# Penetration depth of X-rays through the critical angle, with absorption

## 1. Premises and conventions

- Vacuum fills $z<0$. A homogeneous, isotropic, non-magnetic medium fills $z>0$. The interface $z=0$ is flat, and depth $z$ is measured along its normal.
- Fields vary as $e^{-i\omega t}$. The refractive index of the medium is
$$n=1-\delta+i\beta,\qquad 0<\delta<1,\quad \beta>0 .$$
With this time factor, $\beta>0$ means absorption.
- A plane wave of vacuum wavelength $\lambda$ arrives at the grazing angle $\theta$, in radians, measured from the surface, with $0<\theta\le\pi/2$. The plane of incidence is $xz$, and $k=2\pi/\lambda$.
- The penetration depth $\Lambda$ is the depth over which $|E|^2$ in the medium falls by the factor $1/e$.
- The critical angle is defined by $\theta_c=\sqrt{2\delta}$.
- Square roots of complex numbers are taken with positive imaginary part.

Claim, for small $\theta$, $\delta$ and $\beta$:
$$\Lambda(\theta)=\frac{\lambda}{4\pi\,\mathrm{Im}\sqrt{\theta^2-2\delta+2i\beta}} .$$

## 2. The field in the medium

**Phase along the surface.** The incident wave varies along $x$ as $e^{i\kappa x}$ with $\kappa=k\cos\theta$. The boundary conditions hold at every $x$, so the transmitted field has the same factor.

**Electric field perpendicular to the plane of incidence.** Write $E_y=f(z)\,e^{i\kappa x}$. The Helmholtz equation $\nabla^2E_y+k^2n^2E_y=0$ gives
$$f''+q^2f=0,\qquad q^2=k^2\left(n^2-\cos^2\theta\right).$$
The solutions are $e^{iqz}$ and $e^{-iqz}$. Since
$$\mathrm{Im}\,q^2=2k^2\beta(1-\delta)>0,$$
$q$ is not real. With $\mathrm{Im}\,q>0$, the second solution grows without bound as $z\to\infty$ and is discarded. Hence
$$f(z)=f_0\,e^{iqz},\qquad |E|^2=|f_0|^2e^{-2z\,\mathrm{Im}\,q}.$$
Also $2\,\mathrm{Re}\,q\,\mathrm{Im}\,q=\mathrm{Im}\,q^2>0$, so $\mathrm{Re}\,q>0$: the phase advances into the medium.

**Depth.** Setting the exponent equal to $-1$ gives
$$\Lambda=\frac{1}{2\,\mathrm{Im}\,q}. \tag{1}$$

**Amplitude.** For unit incident amplitude and reflected amplitude $r$, continuity of $E_y$ and $\partial_zE_y$ at $z=0$ requires
$$1+r=f_0,\qquad k\sin\theta\,(1-r)=q f_0 .$$
Elimination of $r$ yields
$$f_0=\frac{2k\sin\theta}{k\sin\theta+q}.$$
The amplitude depends on $\theta$ but not on $z$, so it drops out of (1). It vanishes as $\theta\to0$. The depth at grazing incidence is therefore defined as the limit $\theta\to0$.

**Magnetic field perpendicular to the plane of incidence.** In the homogeneous medium $H_y$ obeys the same Helmholtz equation, so $H_y=h_0e^{i(\kappa x+qz)}$ with the same $q$. From $\nabla\times\mathbf H=-i\omega\varepsilon_0n^2\mathbf E$,
$$\mathbf E=\frac{1}{\omega\varepsilon_0n^2}\,(q,\,0,\,-\kappa)\,H_y .$$
The prefactors do not depend on $z$. Thus $|E|^2\propto e^{-2z\,\mathrm{Im}\,q}$ again, and (1) holds for both polarisations.

**Meaning as a mean depth.** Weighted with $|E|^2$, the mean depth is
$$\frac{\int_0^\infty z\,e^{-z/\Lambda}\,dz}{\int_0^\infty e^{-z/\Lambda}\,dz}=\frac{\Lambda^2}{\Lambda}=\Lambda .$$

## 3. Reduction at small angles

Write $n=1-(\delta-i\beta)$ and square:
$$n^2-\cos^2\theta=\sin^2\theta-2\delta+2i\beta+(\delta-i\beta)^2 .$$
Two replacements define the small-angle form: $\sin^2\theta\to\theta^2$, and omission of $(\delta-i\beta)^2$. Then
$$q=k\sqrt{\theta^2-2\delta+2i\beta}. \tag{2}$$
Inserting (2) in (1), with $2k=4\pi/\lambda$, gives the claimed formula. Section 5 bounds the error of these replacements for $\theta\le\theta_c$.

## 4. Explicit real form

Let
$$u=\theta^2-2\delta,\qquad \sqrt{u+2i\beta}=A+iB,\qquad B>0 .$$
Squaring and comparing parts:
$$A^2-B^2=u,\qquad AB=\beta .$$
The modulus supplies a third relation:
$$A^2+B^2=\rho,\qquad \rho=\sqrt{u^2+4\beta^2}.$$
Adding and subtracting,
$$A=\sqrt{\frac{\rho+u}{2}},\qquad B=\sqrt{\frac{\rho-u}{2}} .$$
Both are positive, because $AB=\beta>0$ and $B>0$. Therefore
$$\Lambda=\frac{\lambda}{4\pi B}=\frac{\lambda A}{4\pi\beta}. \tag{3}$$

**One-variable form.** Define
$$x=\frac{u}{2\beta}=\frac{\theta^2-2\delta}{2\beta},\qquad \Lambda_c=\frac{\lambda}{4\pi\sqrt\beta}.$$
Then $\rho+u=2\beta\left(\sqrt{x^2+1}+x\right)$, and the second form in (3) becomes
$$\Lambda=\Lambda_c\sqrt{x+\sqrt{x^2+1}} .$$
Since $\operatorname{arsinh}x=\ln\left(x+\sqrt{x^2+1}\right)$,
$$\boxed{\;\Lambda(\theta)=\frac{\lambda}{4\pi\sqrt\beta}\,\exp\left[\frac12\operatorname{arsinh}\frac{\theta^2-2\delta}{2\beta}\right]\;} \tag{4}$$
This is the claimed formula without complex numbers. It is finite and smooth at $\theta_c$.

**Pairs of angles.** The function $\operatorname{arsinh}$ is odd. Two angles with $\theta_\pm^2=2\delta\pm w$, where $0\le w\le2\delta$, therefore satisfy
$$\Lambda(\theta_+)\,\Lambda(\theta_-)=\Lambda_c^2 .$$
The depth at the critical angle is the geometric mean of each such pair.

## 5. Growth with angle and error bound

**Slope.** Differentiate the logarithm of (4). With $dx/d\theta=\theta/\beta$ and $d(\operatorname{arsinh}x)/dx=1/\sqrt{x^2+1}$,
$$\frac{d\ln\Lambda}{d\theta}=\frac{\theta}{2\beta\sqrt{x^2+1}}=\frac{\theta}{\sqrt{(\theta^2-2\delta)^2+4\beta^2}}>0 . \tag{5}$$
The depth rises with angle on both sides of $\theta_c$. At $\theta_c$ the slope is
$$\left.\frac{d\ln\Lambda}{d\theta}\right|_{\theta_c}=\frac{\theta_c}{2\beta}.$$

**Steepest point.** Put $t=\theta^2$. The square of (5) is
$$g(t)=\frac{t}{(t-2\delta)^2+4\beta^2}.$$
The numerator of $g'(t)$ is
$$(t-2\delta)^2+4\beta^2-2t(t-2\delta)=4\delta^2+4\beta^2-t^2 .$$
It changes from positive to negative at
$$\theta_m^2=2\sqrt{\delta^2+\beta^2}.$$
The relative growth of depth is fastest there. Since $\theta_m^2>2\delta$, this angle lies above $\theta_c$. With $r_0=\sqrt{\delta^2+\beta^2}$, the denominator of $g$ at $t=2r_0$ is $4(r_0-\delta)^2+4\beta^2=8r_0(r_0-\delta)$. The maximum slope is therefore
$$\left.\frac{d\ln\Lambda}{d\theta}\right|_{\theta_m}=\frac{1}{2\sqrt{r_0-\delta}} .$$

**Error of the small-angle form up to $\theta_c$.** Let $a=n^2-\cos^2\theta$ and $b=\theta^2-2\delta+2i\beta$. For $0\le\theta\le\theta_c$, the inequality $\sin\theta\ge\theta-\theta^3/6\ge0$ gives $0\le\theta^2-\sin^2\theta\le\theta^4/3$. Hence
$$|a-b|\le\frac{\theta^4}{3}+\delta^2+\beta^2\le\frac{7\delta^2}{3}+\beta^2,$$
where the last step uses $\theta^4\le4\delta^2$.

Both $\sqrt a$ and $\sqrt b$ have positive real and imaginary parts. Consequently $|\sqrt a+\sqrt b|\ge|\sqrt b|\ge\sqrt{2\beta}$, and
$$|\sqrt a-\sqrt b|=\frac{|a-b|}{|\sqrt a+\sqrt b|}\le\frac{7\delta^2/3+\beta^2}{\sqrt{2\beta}} .$$
By (5), $\mathrm{Im}\sqrt b=B$ falls as $\theta$ rises. Its smallest value on this interval is $\sqrt\beta$, reached at $\theta_c$. Let $\Lambda_{\rm full}$ be the depth (1) with the unreduced $q$. Then
$$\left|\frac{\Lambda}{\Lambda_{\rm full}}-1\right|=\frac{|\mathrm{Im}\sqrt a-\mathrm{Im}\sqrt b|}{\mathrm{Im}\sqrt b}\le\frac{7\delta^2/3+\beta^2}{\sqrt2\,\beta}. \tag{6}$$
The small-angle form is accurate for $\theta\le\theta_c$ when the right side of (6) is small. This requires $\delta^2\ll\beta$ as well as $\beta\ll1$.

## 6. At the critical angle

At $\theta=\theta_c$, $u=0$ and the root is
$$\sqrt{2i\beta}=\sqrt{2\beta}\,e^{i\pi/4}=\sqrt\beta\,(1+i).$$
Its imaginary part is $\sqrt\beta$, so
$$\boxed{\;\Lambda(\theta_c)=\Lambda_c=\frac{\lambda}{4\pi\sqrt\beta}\;}$$
In the small-angle form this depth does not depend on $\delta$.

**In terms of the absorption coefficient.** A plane wave travelling through the bulk has intensity $\propto e^{-\mu s}$ along its path $s$, with $\mu=2k\beta=4\pi\beta/\lambda$. Elimination of $\beta$ gives
$$\Lambda_c=\sqrt{\frac{1}{\mu}\cdot\frac{\lambda}{4\pi}} .$$
The depth at $\theta_c$ is the geometric mean of the bulk absorption length $1/\mu$ and the length $\lambda/4\pi$.

## 7. The limit of grazing incidence

At $\theta\to0$, $u=-2\delta$ and $\rho=2\sqrt{\delta^2+\beta^2}$. From (3),
$$\Lambda_0=\frac{\lambda}{4\pi\sqrt{\delta+\sqrt{\delta^2+\beta^2}}} . \tag{7}$$
For weak absorption, $\beta\ll\delta$, expand
$$\sqrt{\delta^2+\beta^2}=\delta+\frac{\beta^2}{2\delta}+\dots$$
The outer root becomes
$$\sqrt{\delta+\sqrt{\delta^2+\beta^2}}=\sqrt{2\delta}\left(1+\frac{\beta^2}{8\delta^2}+\dots\right),$$
and therefore
$$\boxed{\;\Lambda_0\to\frac{\lambda}{4\pi\sqrt{2\delta}}\qquad(\beta/\delta\to0)\;}$$
The correction is of second order in $\beta/\delta$. Absorption lowers $\Lambda_0$, because the denominator of (7) increases with $\beta$.

The depth grows between grazing incidence and the critical angle by the factor
$$\frac{\Lambda_c}{\Lambda_0}=\sqrt{\frac{\delta+\sqrt{\delta^2+\beta^2}}{\beta}}\;\longrightarrow\;\sqrt{\frac{2\delta}{\beta}}\qquad(\beta/\delta\to0).$$

## 8. Both sides of the critical angle for vanishing absorption

Hold $\theta\ne\theta_c$ fixed and let $\beta\to0$ in the small-angle form. Then $\rho\to|u|$.

**Below $\theta_c$.** Here $u<0$ and $B\to\sqrt{-u}$, so
$$\Lambda\to\frac{\lambda}{4\pi\sqrt{2\delta-\theta^2}} .$$
The depth stays finite without absorption: the wave is evanescent. The limiting expression diverges as $\theta\to\theta_c$ from below, whereas (4) with $\beta>0$ gives the finite value $\Lambda_c$.

**Above $\theta_c$.** Here $u>0$ and $A\to\sqrt u$, so the second form in (3) gives
$$\mu\Lambda\to\sqrt{\theta^2-2\delta} .$$
The right side is the small-angle direction of the refracted ray, $\theta'=\sqrt{\theta^2-2\delta}$. The ray covers the path $1/\mu$ while it descends by $\theta'/\mu$.

**Width of the crossover.** The two regimes join where $|x|$ is of order one. At $x=\pm1$ the depth is $\Lambda_c\left(\sqrt2\pm1\right)^{1/2}$. The corresponding interval in $\theta^2$ runs from $2\delta-2\beta$ to $2\delta+2\beta$, so its width is set by $\beta$.

## 9. Angle for a chosen depth

Solve (4) for the angle. From $\operatorname{arsinh}x=2\ln(\Lambda/\Lambda_c)$,
$$x=\sinh\left(2\ln\frac{\Lambda}{\Lambda_c}\right)=\frac12\left[\left(\frac{\Lambda}{\Lambda_c}\right)^2-\left(\frac{\Lambda_c}{\Lambda}\right)^2\right].$$
With $\theta^2=2\delta+2\beta x$,
$$\theta^2=2\delta+\beta\left[\left(\frac{\Lambda}{\Lambda_c}\right)^2-\left(\frac{\Lambda_c}{\Lambda}\right)^2\right]. \tag{8}$$
Because $\Lambda$ rises with $\theta$, a positive angle exists when $\Lambda>\Lambda_0$, within the range of the small-angle form.

## 10. Numerical illustration: a model semiconductor wafer

The model is a homogeneous semiconductor half-space with assumed optical constants $\delta$ = 7.5 × 10⁻⁶ and $\beta$ = 1.7 × 10⁻⁷. The wavelength is set to 0.154 nm. All results below belong to this model.

**Critical angle.** $\theta_c=\sqrt{2\delta}$ = 0.00387 rad.

**Depth at the critical angle.** $\Lambda_c=\lambda/(4\pi\sqrt\beta)$ = 29.7 nm.

**Depth at grazing incidence.** Equation (7) gives $\Lambda_0$ = 3.16 nm. The weak-absorption expression $\lambda/(4\pi\sqrt{2\delta})$ gives 3.16 nm; it exceeds $\Lambda_0$ by the relative amount 6.4 × 10⁻⁵. From grazing incidence to $\theta_c$ the depth grows by the factor 9.39.

**Through the critical angle.** Equation (4) gives:

| $\theta/\theta_c$ | $x=(\theta^2-2\delta)/(2\beta)$ | $\Lambda$ (nm) |
|---|---|---|
| 0 (limit) | −44.1 | 3.16 |
| 1/2 | −33.1 | 3.65 |
| 1 | 0 | 29.7 |
| 3/2 | 55.1 | 312 |
| 2 | 132 | 484 |

**Choosing a depth.** For $\Lambda$ = 10 nm, equation (8) gives $\theta$ = 0.003677 rad, which is 0.949 times $\theta_c$.

The penetration depth $\Lambda$ from equation (4) is plotted on a logarithmic scale against $\theta/\theta_c$ near the critical angle, for the model's $\beta$ and for values three and ten times larger, with $\delta$ = 7.5 × 10⁻⁶ and $\lambda$ = 0.154 nm held fixed. Stronger absorption lowers the depth at $\theta_c$ and makes the rise through it more gradual. Towards the left edge the curves draw together, while above $\theta_c$ they stay well apart.

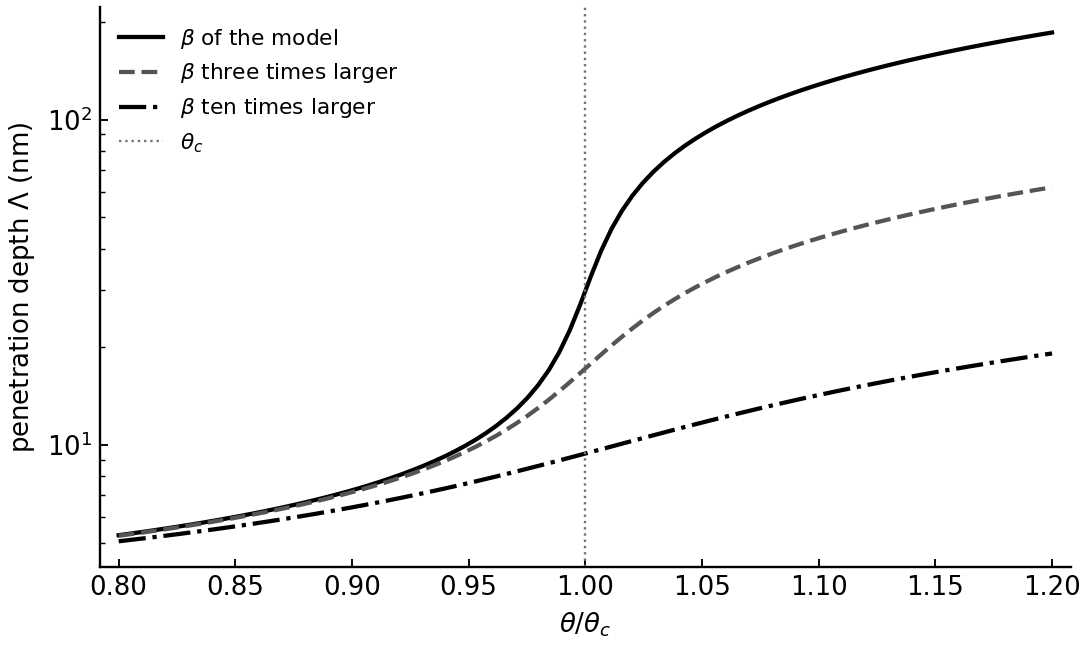

**Effect of an angular offset.** If the angle is set above $\theta_c$ by 10⁻⁵ rad, equation (4) gives a depth of 33.3 nm, larger than $\Lambda_c$ by the factor 1.12.

**Check of the small-angle form.** At $\theta_c$, the unreduced root $\sqrt{n^2-\cos^2\theta}$ changes the depth by the relative amount 2 × 10⁻⁵. The bound (6) is 5.5 × 10⁻⁴, so the difference lies within it.